RELATIVISTIC LDA EXCHANGE WITH THE TRANSVERSE TERM: LIMITS AND SCALING

Premises and notation

The reference system is a uniform, spin-unpolarised electron gas of density n at zero temperature, with a neutralising background. Exchange is taken to first order in the fine-structure constant α, with vacuum contributions subtracted. Let m be the electron mass and

kF = (3π²n)^(1/3),  b = ħkF/(mc),  h = √(1+b²),  X = bh − asinh b.

The nonrelativistic exchange energy per electron and potential are

e_NR = −3αħc kF/(4π),  v_NR = −αħc kF/π.

Results

e_x = e_NR Φ,  Φ = 1 − (3/2)(X/b²)²
v_x = v_NR Ψ,  Ψ = −1/2 + (3/2) asinh b/(bh)

Small b: Φ = 1 − 2b²/3 + O(b⁴), Ψ = 1 − b² + O(b⁴). In Coulomb gauge the term −2b²/3 splits into −b²/9 (longitudinal) and −5b²/9 (transverse).

Large b: Φ ≈ −1/2 + 3[ln(2b) − 1/2]/b², Ψ ≈ −1/2 + (3/2) ln(2b)/b².

Crossovers: Ψ changes sign at b = 1.95, where n = 4.32 × 10⁹ nm⁻³. Φ changes sign at b = 2.53, where n = 9.53 × 10⁹ nm⁻³.

How do exchange energy and potential pass from the nonrelativistic to the ultrarelativistic limit? The plot shows the factors Φ and Ψ against b on a logarithmic axis. Both fall steadily from 1 towards −1/2, with Ψ below Φ and crossing zero first.

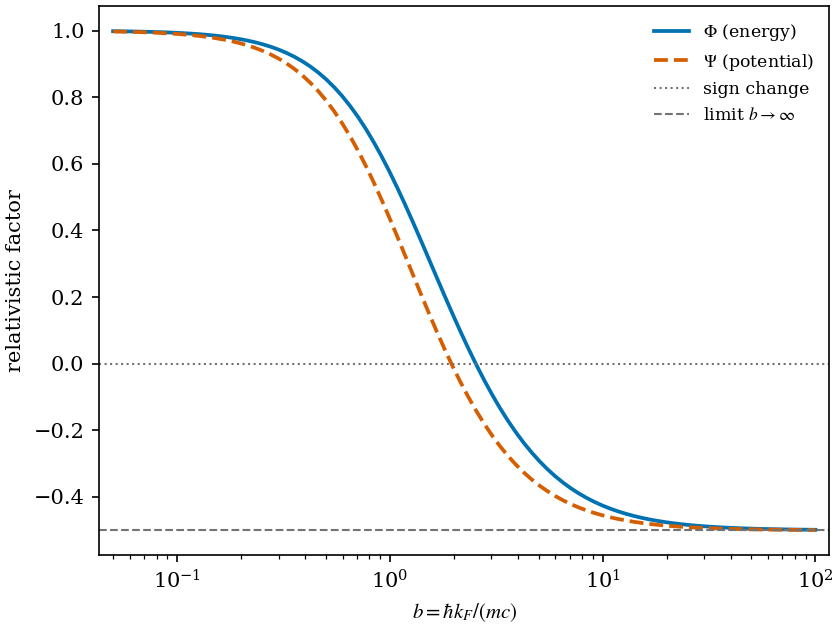

Dimensional analysis

At first order in α, e_x/(αħc kF) is dimensionless and can depend on ħ, m, c and kF alone. Their one independent dimensionless group is b, so e_x = αħc kF g(b). For b → 0, e_x scales as n^(1/3) and its leading relative correction as n^(2/3). For b → ∞ the mass drops out: e_x → +3αħc kF/(8π), again proportional to n^(1/3) but with opposite sign.

Proof of the energy

Measure momenta in mc and energies in mc². Let E = √(1+p²), E′ = √(1+q²) and P = EE′ − p·q, where p·q is the product of the three-vectors. For spinors normalised to u†u = 1, the spin-summed current product is (4 − 2P)/(EE′). The photon propagator, with the energy transfer E − E′, supplies 1/[2(P−1)]. Current conservation makes this equal to the Coulomb plus transverse interaction. Hence

n e_x = −2παħc (mc/ħ)⁴ ∫∫ d³p d³q/(2π)⁶ · [1/(P−1) − 1]/(EE′),

with p, q < b. Since ∫d³p/E = 2πX, the "−1" in the bracket contributes −4π²X² to the double integral without its factor (2π)⁻⁶.

For the other part put p = sinh u, q = sinh w, b = sinh U. The angular integration gives 16π²K(U), where

K(U) = ∫₀ᵁ∫₀ᵁ sinh u sinh w ln[sinh((u+w)/2)/|sinh((u−w)/2)|] du dw.

Differentiate with respect to U, then integrate by parts using cosh w − cosh U as the antiderivative of sinh w. The boundary terms vanish and the remaining integrand is the constant sinh U, so K′ = 2U sinh²U. Because X = sinh U cosh U − U and dX/dU = 2 sinh²U, integration from K(0) = 0 gives K = (b⁴ − X²)/2.

The double integral is therefore 8π²(b⁴ − 3X²/2), and

n e_x = −αħc (mc/ħ)⁴ (b⁴ − 3X²/2)/(4π³).

Division by n = (mc/ħ)³b³/(3π²) gives e_NR Φ.

Proof of the potential and limits

From v_x = d(n e_x)/dn follows Ψ = Φ + (b/4)dΦ/db. With dX/db = 2b²/h this is the stated Ψ.

For small b, X = 2b³/3 − b⁵/5 + …, which gives both small-b laws. The longitudinal integrand is (EE′ + p·q + 1)/(EE′|p−q|²) = 2/|p−q|² − 1/2 + … . Its first term integrates to 8π²b⁴ and its second to −8π²b⁶/9, a relative change of −b²/9. The transverse remainder is −2b²/3 + b²/9 = −5b²/9.

For large b, X/b² = 1 + [1/2 − ln(2b)]/b² + …, which gives the large-b laws.

Since Ψ = −1/2 + 3U/sinh 2U, it decreases steadily from 1 to −1/2 and has one zero. The relation d(b⁴Φ)/db = 4b³Ψ makes Φ a weighted mean of Ψ over 0 to b. Thus Φ also decreases, and its single zero lies at larger b. The energy density n e_x has its minimum at the zero of Ψ.

Numbers for the 1s shell of gold

The model is a filled Dirac 1s shell around a point nucleus with Z = 79, without screening. With γ = √(1−(Zα)²) and x = 2Zr/a₀, where a₀ is the Bohr radius,

n(r) = (2Z/a₀)³ x^(2γ−2) e^(−x)/[2πΓ(2γ+1)],
b(r) = 2Zα [3π/(2Γ(2γ+1))]^(1/3) x^(−2(1−γ)/3) e^(−x/3).

Thus b → ∞ as r → 0 and b → 0 as r → ∞: the shell spans both regimes.

r in a₀/Z | b | Φ | Ψ
1/100 | 2.72 | −0.0392 | −0.172
1/4 | 1.57 | 0.297 | 0.134
1 | 0.803 | 0.687 | 0.571
3 | 0.185 | 0.978 | 0.967

Here b = 1 at r = 0.488 pm, Ψ = 0 at 0.0653 pm and Φ = 0 at 0.0116 pm.

Integrating n e_x over this density gives −818 eV, against −1340 eV with e_NR: a ratio of 0.609.

For small Zα, γ → 1 and b → (6π)^(1/3) Zα e^(−x/3). Weighting −2b²/3 with b⁴x² then gives

ratio = 1 − (16/81)(6π)^(2/3)(Zα)² + … .

Truncated after this term, the series gives 0.535 at Z = 79.